\section*{Surface impedance of a very pure metal line: why does purity drop out, and where does that stop?}

\textbf{Question.} For a free-electron metal whose mean free path $\lambda$ is much longer than the field depth, with specular reflection at the surface, I have the surface resistance and reactance
\begin{equation}
R_\infty=\frac{8}{9}\left[\frac{\sqrt3\,\mu_0^2\omega^2\lambda}{16\pi\sigma_0}\right]^{1/3},\qquad X_\infty=\sqrt3\,R_\infty .
\label{eq:claim}
\end{equation}
How do these follow from scaling, what are the first corrections, and where are the crossovers? I would like numbers for a thick, high-purity metal line at 4 K and 10 GHz.

\textbf{Answer.} The whole problem depends on one complex ratio $p$. Equation \eqref{eq:claim} is its limit $|p|\to\infty$, and the classical skin effect lies at $|p|\to0$.

\subsection*{Premises and dimensional analysis}

Take a flat half-space $z>0$ of degenerate free electrons with density $n$, mass $m$, Fermi velocity $v$, relaxation time $\tau=\lambda/v$ and $\sigma_0=ne^2\tau/m$. Fields vary as $e^{i\omega t}$, displacement current is neglected, and $Z=E_x(0)/H_y(0)=R+iX$.

The ratio $\kappa=\sigma_0/\lambda=ne^2/(mv)$ contains no scattering time. Suppose that $Z$ depends on $\mu_0\omega$ (unit $\Omega/$m) and $\kappa$ (unit $\Omega^{-1}$m$^{-2}$) alone. The one combination with the unit of resistance is then
\begin{equation}
Z\propto(\mu_0\omega)^{2/3}\,\kappa^{-1/3}.
\end{equation}
This fixes the power of $\omega$ and removes $\lambda$. Since $v\propto n^{1/3}$, it also gives $Z\propto n^{-2/9}$. The prefactor, and the condition for the supposition, need the kinetic equation.

\subsection*{Reduction to one parameter}

A specularly reflected electron moves as if it had come from a mirror-image half-space. So extend $E_x$ evenly to $z<0$, which puts a kink at $z=0$:
\begin{equation}
E_x''=i\omega\mu_0J_x+2E_x'(0^+)\,\delta_{\mathrm D}(z),
\end{equation}
with $\delta_{\mathrm D}$ the Dirac function. A Fourier transform in $z$, together with $E_x'=-i\omega\mu_0H_y$, gives
\begin{equation}
Z=\frac{2i\omega\mu_0}{\pi}\int_0^\infty\frac{dq}{q^2+i\omega\mu_0\sigma(q)} .
\end{equation}
With $w=1+i\omega\tau$, the linearised Boltzmann equation yields
\begin{equation}
\sigma(q)=\frac{3\sigma_0}{4}\int_{-1}^{1}\frac{(1-\mu^2)\,d\mu}{w+iq\lambda\mu}
=\frac{\sigma_0}{w}F\!\left(\frac{q\lambda}{w}\right),
\end{equation}
\begin{equation}
F(s)=\frac{3}{2s^3}\left[(1+s^2)\arctan s-s\right].
\end{equation}
Now define a depth $\delta$ and the ratio $p$ by
\begin{equation}
\delta=\left(\frac{4}{3\pi\mu_0\omega\kappa}\right)^{1/3},\qquad
\frac1p=\frac{w\delta}{\lambda}=\frac{\delta}{\lambda}+i\,\frac{\omega\delta}{v}.
\label{eq:p}
\end{equation}
With $u=q\delta$ the impedance becomes
\begin{equation}
Z=\frac{2i\mu_0\omega\delta}{\pi}\int_0^\infty\frac{du}{u^2+i\,\dfrac{4p}{3\pi}F(pu)} .
\label{eq:master}
\end{equation}
Thus $Z/(\mu_0\omega\delta)$ is a function of $p$ alone.

\subsection*{Large $|p|$: the anomalous limit}

For large $s$, $F=3\pi/(4s)-3/s^2+O(s^{-3})$. The first term turns the integral in \eqref{eq:master} into
\begin{equation}
\int_0^\infty\frac{u\,du}{u^3+i}=\frac{\pi}{3}-\frac{i\pi}{3\sqrt3},
\end{equation}
so that
\begin{equation}
R_\infty=\frac{2}{3\sqrt3}\,\mu_0\omega\delta,\qquad X_\infty=\frac23\,\mu_0\omega\delta .
\end{equation}
Inserting $\delta$ reproduces \eqref{eq:claim}.

The second term of $F$ adds to the integral
\begin{equation}
\frac{4i}{\pi p}\int_0^\infty\frac{du}{(u^3+i)^2}=\frac{16}{9\sqrt3\,p}\,e^{-i\pi/3}.
\end{equation}
Divided by the leading integral, this is a relative change $8e^{-i\pi/6}/(3\pi p)$ of $Z$. Separating real and imaginary parts,
\begin{align}
R&=R_\infty\left[1+\frac{8}{\sqrt3\,\pi}\frac{\delta}{\lambda}-\frac{8}{3\pi}\frac{\omega\delta}{v}+\dots\right],\label{eq:R}\\
X&=X_\infty\left[1+\frac{8}{3\sqrt3\,\pi}\frac{\delta}{\lambda}+\frac{8}{3\pi}\frac{\omega\delta}{v}+\dots\right].\label{eq:X}
\end{align}
The conditions for \eqref{eq:claim} are therefore $\delta\ll\lambda$ and $\omega\delta\ll v$. A small $\omega\tau$ is not required: it decides which correction is larger, because their small parameters have the ratio $(\omega\delta/v)/(\delta/\lambda)=\omega\tau$. Purity enters through $\delta/\lambda$, while the term in $\omega\delta/v$ remains when $\lambda\to\infty$.

\subsection*{Small $|p|$: the local limit}

For small $s$, $F=1-s^2/5+\dots$. The integral is then governed by $u\sim|p|^{1/2}$, where $|pu|\sim|p|^{3/2}$ is small, and
\begin{equation}
Z=i\mu_0\omega\delta\sqrt{\frac{3\pi}{4ip}}\left[1+\frac{2i\,p^3}{15\pi}+\dots\right].
\label{eq:small}
\end{equation}
There are two ways to reach this limit.

\begin{itemize}
\item For $\omega\tau\ll1$, $p\to\lambda/\delta$, and
\begin{equation}
R=\sqrt{\frac{\mu_0\omega}{2\sigma_0}}\left(1-\frac{2\lambda^3}{15\pi\delta^3}\right),\qquad
X=\sqrt{\frac{\mu_0\omega}{2\sigma_0}}\left(1+\frac{2\lambda^3}{15\pi\delta^3}\right).
\end{equation}
The first effect of a finite mean free path is to turn the phase of $Z$ from $45^\circ$ towards the $60^\circ$ of the anomalous limit.
\item For $\omega\tau\gg1$ and $\omega\delta\gg v$, $p\to-iv/(\omega\delta)$, and
\begin{equation}
Z\to i\mu_0\omega\sqrt{\frac{m}{\mu_0ne^2}}\left[1-\frac{2}{15\pi}\left(\frac{v}{\omega\delta}\right)^3\right].
\end{equation}
The leading response is inductive, with a depth independent of $\omega$ and $\lambda$.
\end{itemize}

At fixed $n$ the leading scalings are:

\begin{center}
\begin{tabular}{lll}
Regime & Condition & $|Z|$ \\ \hline
classical & $\lambda\ll\delta,\ \omega\tau\ll1$ & $\omega^{1/2}\lambda^{-1/2}$\\
anomalous & $\delta\ll\lambda,\ \omega\delta\ll v$ & $\omega^{2/3}\lambda^{0}$\\
inductive & $\omega\delta\gg v,\ \omega\tau\gg1$ & $\omega^{1}\lambda^{0}$
\end{tabular}
\end{center}

\subsection*{Crossovers}

Define the lower crossover as the point where the classical and anomalous asymptotes meet, at $\omega\tau\ll1$. For the resistance,
\begin{equation}
\sqrt{\frac{3\pi\delta}{8\lambda}}=\frac{2}{3\sqrt3}\quad\Longrightarrow\quad \lambda=\frac{81\pi}{32}\,\delta .
\label{eq:cross}
\end{equation}
For the reactance the right-hand side of the first equation is $2/3$, which gives $\lambda=27\pi\delta/32$. The reactance asymptotes thus meet at a mean free path three times shorter. Because $\delta\propto\omega^{-1/3}$, the crossover frequency at fixed $\lambda$ scales as $\lambda^{-3}$.

The full resistance leaves the falling classical line and levels off towards $R_\infty$, passing above the point where the two asymptotes meet, at $\lambda/\delta=$ 7.95. The curves show $R/(\mu_0\omega\delta)$ from \eqref{eq:master} and its two limits for $\omega\tau\ll1$, where $p=\lambda/\delta$. At fixed $\omega$ and $n$ the depth $\delta$ is constant, so the horizontal axis then measures purity alone.

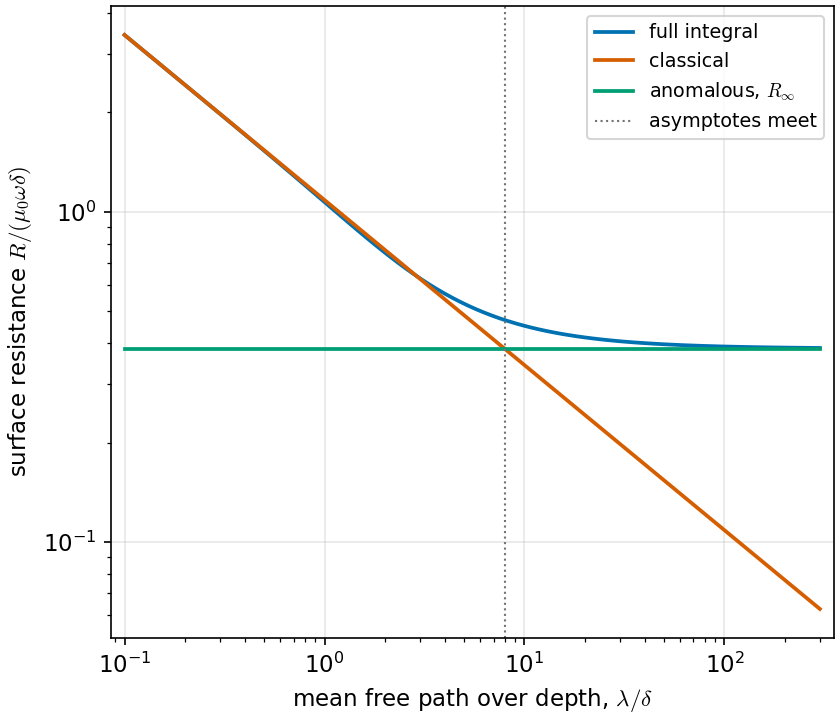

Mark the upper crossover by $\omega\delta=v$. With \eqref{eq:p} this is
\begin{equation}
\omega^2=\frac{3\pi}{4}\,\mu_0\kappa v^3 ,
\end{equation}
which does not contain $\lambda$.

\subsection*{Numbers for the cold line}

Take a model metal with free-electron mass, an assumed density $n=$ 8 × 10²⁸ m$^{-3}$ and an assumed mean free path $\lambda=$ 20000 nm at 4 K. Temperature enters through this $\lambda$. The results below belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Fermi velocity $v$ & 1.54 × 10⁶ m/s\\
$\omega\tau$ & 0.814\\
depth $\delta$ & 154 nm\\
$\delta/\lambda$ & 0.00772\\
$\omega\delta/v$ & 0.00629\\
$R_\infty$ & 4.69 m$\Omega$\\
$X_\infty$ & 8.13 m$\Omega$\\
$R$ from \eqref{eq:R} & 4.720 m$\Omega$\\
$X$ from \eqref{eq:X} & 8.201 m$\Omega$\\
$R$ from \eqref{eq:master}, integrated numerically & 4.721 m$\Omega$\\
$X$ from \eqref{eq:master}, integrated numerically & 8.203 m$\Omega$
\end{tabular}
\end{center}

The classical expression $\sqrt{\mu_0\omega/(2\sigma_0)}$ would give 1.16 m$\Omega$, which is below $R_\infty$. Doubling $\lambda$ would halve $\sigma_0^{-1}$, yet by \eqref{eq:R} it lowers $R$ by 0.57 \% of $R_\infty$.

At 10 GHz the resistance asymptotes meet at $\lambda=$ 1230 nm and the reactance asymptotes at 409 nm. At the assumed $\lambda$, the resistance crossover lies at 2.31 MHz, where $\omega\tau=$ 1.9 × 10⁻⁴, as \eqref{eq:cross} requires. The upper mark $\omega\delta=v$ lies at 20.1 THz. The chosen frequency sits between the two, so $R$ follows $\omega^{2/3}$ to leading order and purity enters through the $\delta/\lambda$ correction.